\section*{Waiting time between abrasive passes: the assumption of independent positions}

\textbf{Problem.} Active silica particles of mean areal density $n$ slide over copper at $V=1$~m/s and leave tracks of width $w=10$~nm. For random placement, the mean interval between passes over a site is $1/(nwV)$ and the untouched area fraction after time $t$ is $\exp(-nwVt)$. (a) Show where the independence of the particle positions enters. (b) Drop it by confining the particles to pad contacts. (c) Derive the first correction. (d) Evaluate it for sparse particles.

\subsection*{Conventions}

The particles translate rigidly over an unbounded surface and remain active. A pass is counted when a particle centre goes by the site at a lateral distance below $w/2$. A site is untouched if it has had no pass between times $0$ and $t$. The arrangement is statistically uniform, so the probability $P(t)$ of this event equals the expected untouched area fraction.

\subsection*{(a) Where independence enters}

The particles that pass within time $t$ are those whose centres start in an upstream strip of area $wVt$. Uniformity gives their mean number as $nwVt$. Assume also that each site's upstream strip has long-run density $n$; by the law of large numbers, this holds with probability one in both models below. The pass rate $\nu$ and the long-run mean interval $\tau$ are therefore
\begin{equation}
\nu=nwV,\qquad \tau=\frac{1}{nwV}.
\label{eq:rate}
\end{equation}
Now divide the strip into $M$ equal cells, each empty with probability $1-\nu t/M$ to first order in $1/M$. If the cells are occupied independently, these probabilities multiply:
\begin{equation}
P(t)=\lim_{M\to\infty}\left(1-\frac{\nu t}{M}\right)^{M}=e^{-\nu t}.
\label{eq:poisson}
\end{equation}
Independence enters in this product. It was not used for Eq.~\eqref{eq:rate}.

\subsection*{(b) Particles confined to contacts}

Model the pad contacts as discs of radius $a\gg w$, whose centres form a Poisson pattern of areal density $N$. Each disc carries its own independent Poisson population of particles with density $\sigma$; populations add where discs overlap. The mean density is $n=N\pi a^2\sigma$.

A disc whose centre goes by at lateral offset $y=au$, with $|u|<1$, draws a chord of length $2a\sqrt{1-u^2}$ over the site. For $w\ll a$, the number of passes it delivers is Poisson distributed with mean
\begin{equation}
m(u)=\mu\sqrt{1-u^2},\qquad \mu=2a\sigma w.
\end{equation}
Discs with offsets in $du$ arrive at the rate $NVa\,du$. The total pass rate is
\begin{equation}
NVa\int_{-1}^{1}m(u)\,du=\frac{\pi}{2}NVa\mu=nwV,
\label{eq:total}
\end{equation}
so the mean interval $\tau$ is unchanged.

A disc delivers at least one pass with probability $1-e^{-m(u)}$. By the thinning and displacement theorems for Poisson processes, the first passes of the independent discs form a Poisson stream. Using Eq.~\eqref{eq:total}, its rate is $g\nu$, where
\begin{equation}
g(\mu)=\frac{2}{\pi\mu}\int_{-1}^{1}\left(1-e^{-\mu\sqrt{1-u^2}}\right)du .
\label{eq:g}
\end{equation}

An untouched site has had no first pass between $0$ and $t$. Conversely, the passes of one disc span at most $2a/V$, so the absence of first passes between $-2a/V$ and $t$ guarantees an untouched site. Hence
\begin{equation}
e^{-g\nu(t+2a/V)}\le P(t)\le e^{-g\nu t}.
\label{eq:bounds}
\end{equation}
The bounds differ by a relative amount below $2ag\nu/V$. When this is much less than one, the untouched fraction and the mean wait $T$ from an arbitrary instant to the next pass are
\begin{equation}
P(t)=e^{-g\nu t},\qquad T=\int_0^\infty P(t)\,dt=\frac{\tau}{g}.
\label{eq:result}
\end{equation}
Since $1-e^{-m}<m$ for $m>0$, we have $g<1$ and $T>\tau$. The passes come in bursts containing $1/g$ passes on average, and the later passes of a burst fall on a site already touched.

\subsection*{(c) First correction}

For $m\ge0$, Taylor's theorem places $1-e^{-m}$ between $m-m^2/2$ and $m-m^2/2+m^3/6$. The integrals of $(1-u^2)^{k/2}$ from $-1$ to $1$ are $\pi/2$, $4/3$ and $3\pi/8$ for $k=1,2,3$. Equation~\eqref{eq:g} then gives
\begin{equation}
1-\frac{4\mu}{3\pi}\le g\le 1-\frac{4\mu}{3\pi}+\frac{\mu^2}{8}.
\label{eq:series}
\end{equation}
For $\mu\ll1$ and $t\gg 2a/V$, to first order in the exponent,
\begin{equation}
\boxed{P(t)\simeq\exp\left[-nwVt\left(1-\frac{8a\sigma w}{3\pi}\right)\right]}
\label{eq:first}
\end{equation}
Equation~\eqref{eq:poisson} is recovered as $\mu\to0$ at fixed $n$.

The full integral of Eq.~\eqref{eq:g} is compared in the figure with the independent value $g=1$ and with the two bounds of Eq.~\eqref{eq:series}, as a function of $\mu$, the only parameter on which $g$ depends. The lower bound, which is the first correction, follows the integral at small $\mu$ but increasingly overstates the effect of grouping as $\mu$ grows. At the marked value $\mu=0.30$, used in part (d), it gives 0.873 against the full $g=0.883$.

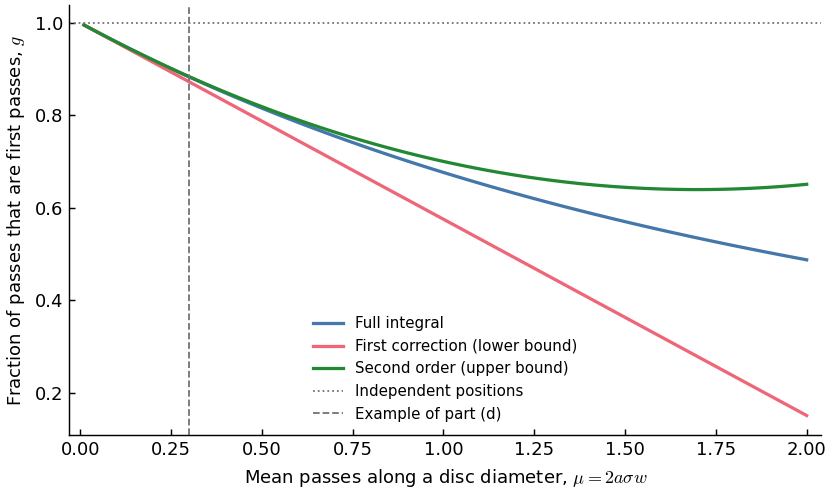

\subsection*{(d) Size of the correction}

Assume $a=5\,\mu$m, $N=10$~mm$^{-2}$ and $\sigma=3\,\mu\mathrm{m}^{-2}$; the following values belong to this model. Then $n=2356$~mm$^{-2}$, $\nu=23.6$~s$^{-1}$ and $\mu=0.30$. The bounds in Eq.~\eqref{eq:bounds} differ by less than 0.021\,\%, so Eq.~\eqref{eq:result} applies.

The first correction lowers the exponent by $4\mu/(3\pi)=12.7\,\%$. By Eq.~\eqref{eq:series}, the remainder in $g$ is at most $\mu^2/8=0.01125$.

\begin{center}
\begin{tabular}{lccc}
\hline
 & Independent & First correction & Integral \eqref{eq:g} \\
\hline
$g$ & 1 & 0.873 & 0.883 \\
Mean interval $\tau$ (ms) & 42.4 & 42.4 & 42.4 \\
Mean wait $T$ (ms) & 42.4 & 48.6 & 48.1 \\
$P(\tau)$ & 0.368 & 0.418 & 0.413 \\
Time to $P=0.01$ (ms) & 195 & 224 & 221 \\
\hline
\end{tabular}
\end{center}

The particles are sparse on the scale of a track, with $\sigma w^2=0.030\,\%$. The correction, however, is governed by $\mu=(2a/w)\,\sigma w^2$, and $2a/w=1000$. Grouping thus leaves the mean interval at 42.4~ms, while it lengthens both the mean wait and the time to reach $P=0.01$ by 13.2\,\%.